**Conductivity minimum of an acceptor-doped switching oxide**

**1. Premises and conventions**

The oxide is a homogeneous crystal at fixed temperature T. Square brackets and the letters n, p and A denote numbers per volume: n for electrons, p for holes, A for acceptors, [V_O] for oxygen vacancies. The elementary charge e is positive. The oxygen pressure enters through the ratio P = pO2/p°, with p° = 10⁵ Pa.

The premises are:

(a) Every acceptor is immobile and carries the charge −e relative to the perfect lattice. For Fe on a Ti⁴⁺ site this is the state Fe³⁺.

(b) Every oxygen vacancy carries the relative charge +2e and is not bound to an acceptor.

(c) Electrons, holes and vacancies are dilute, so each has a chemical potential of the form η = η° + kT ln(c/c°), where c is its density and c° a reference density. Oxygen gas is ideal, with η(O2) = η°(O2) + kT ln P. The chemical potential η(O) of oxygen on regular sites is taken as constant.

(d) The mobilities μ_n of electrons and μ_p of holes do not depend on P.

(e) The acceptors fix the vacancy density: [V_O] = A/2. This is the neutrality condition 2[V_O] + p = A + n with the difference n − p dropped. Section 5 restores that difference.

**2. Mass-action laws**

Oxygen leaves the crystal by the reaction

O (regular site) ⇌ V_O (charge +2e) + 2 electrons + ½ O2.

The charges on the right add up to zero, so the electric potential drops out of the equilibrium condition

η(O) = η(V_O) + 2η(n) + ½ η(O2).

Inserting the forms of premise (c) and collecting the logarithms gives

kT ln([V_O] n² P^(1/2)/c°³) = η(O) − η°(V_O) − 2η°(n) − ½ η°(O2).

The right side depends on T but not on P. Hence

[V_O] n² P^(1/2) = K_R.  (1)

K_R has the dimension of a density cubed. If pO2 is written in place of P, the factor p°^(1/2) is absorbed into the constant, and all results below keep their form.

Creation of an electron-hole pair requires η(n) + η(p) = 0. The same step gives

n p = K_i,  (2)

where K_i depends on T alone.

**3. Carrier densities and conductivity**

With [V_O] = A/2, equation (1) becomes n² = (2K_R/A) P^(−1/2). The positive root and equation (2) give

n = (2K_R/A)^(1/2) P^(−1/4),  (3)

p = K_i (A/2K_R)^(1/2) P^(1/4).  (4)

Electrons and holes move in opposite directions in a field and have opposite charges, so their currents add. The electronic conductivity is

σ = e(μ_n n + μ_p p).  (5)

**4. The minimum**

Expanding the square below and using n p = K_i shows that equation (5) is the same as

σ = e[(μ_n n)^(1/2) − (μ_p p)^(1/2)]² + 2e(μ_n μ_p K_i)^(1/2).  (6)

The second term does not depend on P. The first is never negative, and it vanishes if and only if μ_n n = μ_p p. The lowest conductivity is therefore

σ_min = 2e(μ_n μ_p K_i)^(1/2).  (7)

At this point p = K_i/n turns μ_n n = μ_p p into n² = K_i μ_p/μ_n. The two densities are

n_m = (K_i μ_p/μ_n)^(1/2), p_m = (K_i μ_n/μ_p)^(1/2).  (8)

Setting n² from equation (3) equal to n_m² gives

(2K_R/A) P^(−1/2) = K_i μ_p/μ_n.

Solving for P gives

P_min = [2K_R μ_n/(A K_i μ_p)]².  (9)

By equation (3), n falls strictly from infinity to zero as P rises from zero to infinity. It passes n_m once, so the minimum is unique.

The whole curve follows from these results. Equations (3) and (9) give n/n_m = (P/P_min)^(−1/4), and equation (2) then gives p/p_m = (P/P_min)^(1/4). Since eμ_n n_m = eμ_p p_m = σ_min/2, equation (5) becomes

σ = σ_min cosh[¼ ln(P/P_min)].  (10)

Three consequences follow.

• σ_min does not contain A, while P_min is proportional to A^(−2). Doubling the acceptor density at fixed T, with unchanged mobilities, leaves the minimum value unchanged and divides its pressure by four.

• The densities n and p are equal at P_i = [2K_R/(A K_i)]². Thus P_min/P_i = (μ_n/μ_p)², and the minimum coincides with n = p if and only if the mobilities are equal.

• Vacancies of mobility μ_V add the ionic conductivity 2eμ_V[V_O] = eμ_V A. If μ_V does not depend on P, this term raises the total conductivity by a constant and leaves P_min unchanged.

**5. Full neutrality and moving vacancies**

Now replace premise (e) by the full condition

2[V_O] = A + n − p = A + n − K_i/n.  (11)

The identity (6) used equation (2) but not premise (e). Its lower bound, equation (7), and the densities (8) therefore remain valid wherever n_m can be reached.

Equation (1) now reads P^(1/2) = 2K_R/[n²(A + n − K_i/n)]. For positive [V_O], both factors in the denominator are positive and increase with n. Hence P decreases strictly with n, and each P belongs to one n. The minimum is reached if A + n_m − p_m > 0, and it lies at

P_full = P_min/[1 + (n_m − p_m)/A]².  (12)

The same argument covers a region that exchanges no oxygen with the gas while vacancies drift through it. Let the region stay locally neutral and keep n p = K_i. The right side of equation (11) increases strictly with n, so n increases with [V_O]. The local electronic conductivity then has the minimum σ_min at

[V_O] = (A + n_m − p_m)/2.  (13)

Where drift lowers [V_O] below this value, μ_p p exceeds μ_n n and holes carry the larger part of the electronic current. Where drift raises [V_O] above it, electrons do. In both cases the electronic conductivity rises with distance from the value in equation (13), because n moves away from n_m.

**6. Numerical illustration: a model of Fe-doped SrTiO3 at 1000 K**

Let Fe occupy 0.1 % of the Ti sites. The cubic perovskite cell holds one Ti site. Its lattice constant is a = 3.905 Å at room temperature (compiled value, Zhang 2017), and the model keeps this length at 1000 K. With x the Fe fraction of the Ti sites,

A = x/a³ = 1.68 × 10¹⁹ cm⁻³,

and premise (e) gives [V_O] = 8.40 × 10¹⁸ cm⁻³.

The remaining parameters are assumed values for the model at this temperature:

• K_i = 10²⁹ cm⁻⁶ (assumed)
• K_R = 10⁴¹ cm⁻⁹ (assumed)
• μ_n = 0.12 cm²/(V s) (assumed)
• μ_p = 0.08 cm²/(V s) (assumed)

Equation (8) gives the carrier densities at the minimum:

n_m = 2.58 × 10¹⁴ cm⁻³, p_m = 3.87 × 10¹⁴ cm⁻³.

Equation (7) gives the minimum electronic conductivity:

σ_min = 9.93 × 10⁻⁶ S/cm.

Equation (9) gives its position:

P_min = 3.19 × 10⁻¹⁴, or pO2 = 3.19 × 10⁻⁹ Pa.

By equation (10), the electronic conductivity is twice σ_min where |ln(P/P_min)| = 4 arcosh 2, which is 2.29 decades of pressure on either side of the minimum.

P is varied in the plot of the electronic conductivity from equations (3) to (5), with T = 1000 K and the values of K_i, K_R, μ_n and μ_p above held fixed. For x = 0.1 %, the electron and hole contributions are also drawn, and they cross at the pressure where their sum σ is lowest. Raising x to 0.4 % moves the minimum to lower P but leaves σ_min unchanged.

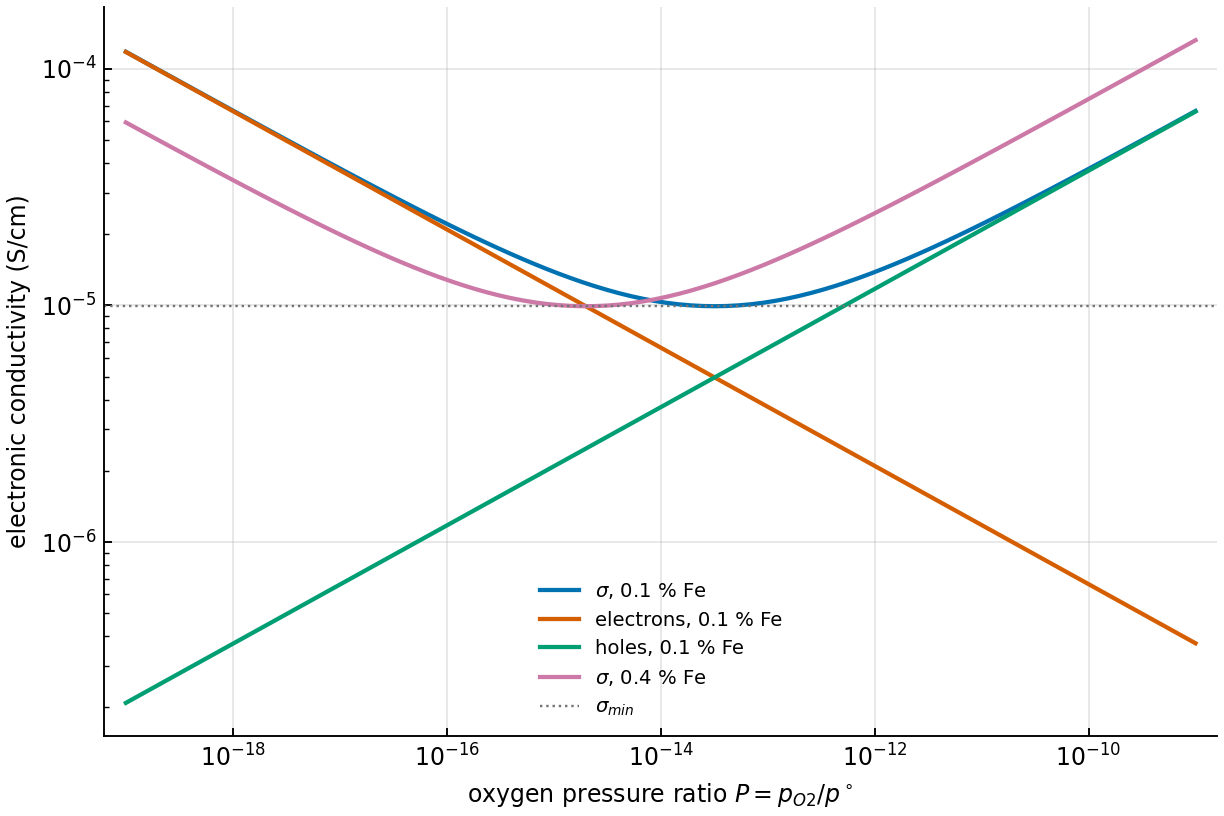

The densities also test premise (e). The ratio (n_m − p_m)/A is −7.7 × 10⁻⁶, so the minimum exists under full neutrality, and equation (12) changes its pressure by the relative amount 1.5 × 10⁻⁵. The value of σ_min is unchanged. These conductivities and pressures belong to the model with its assumed parameters.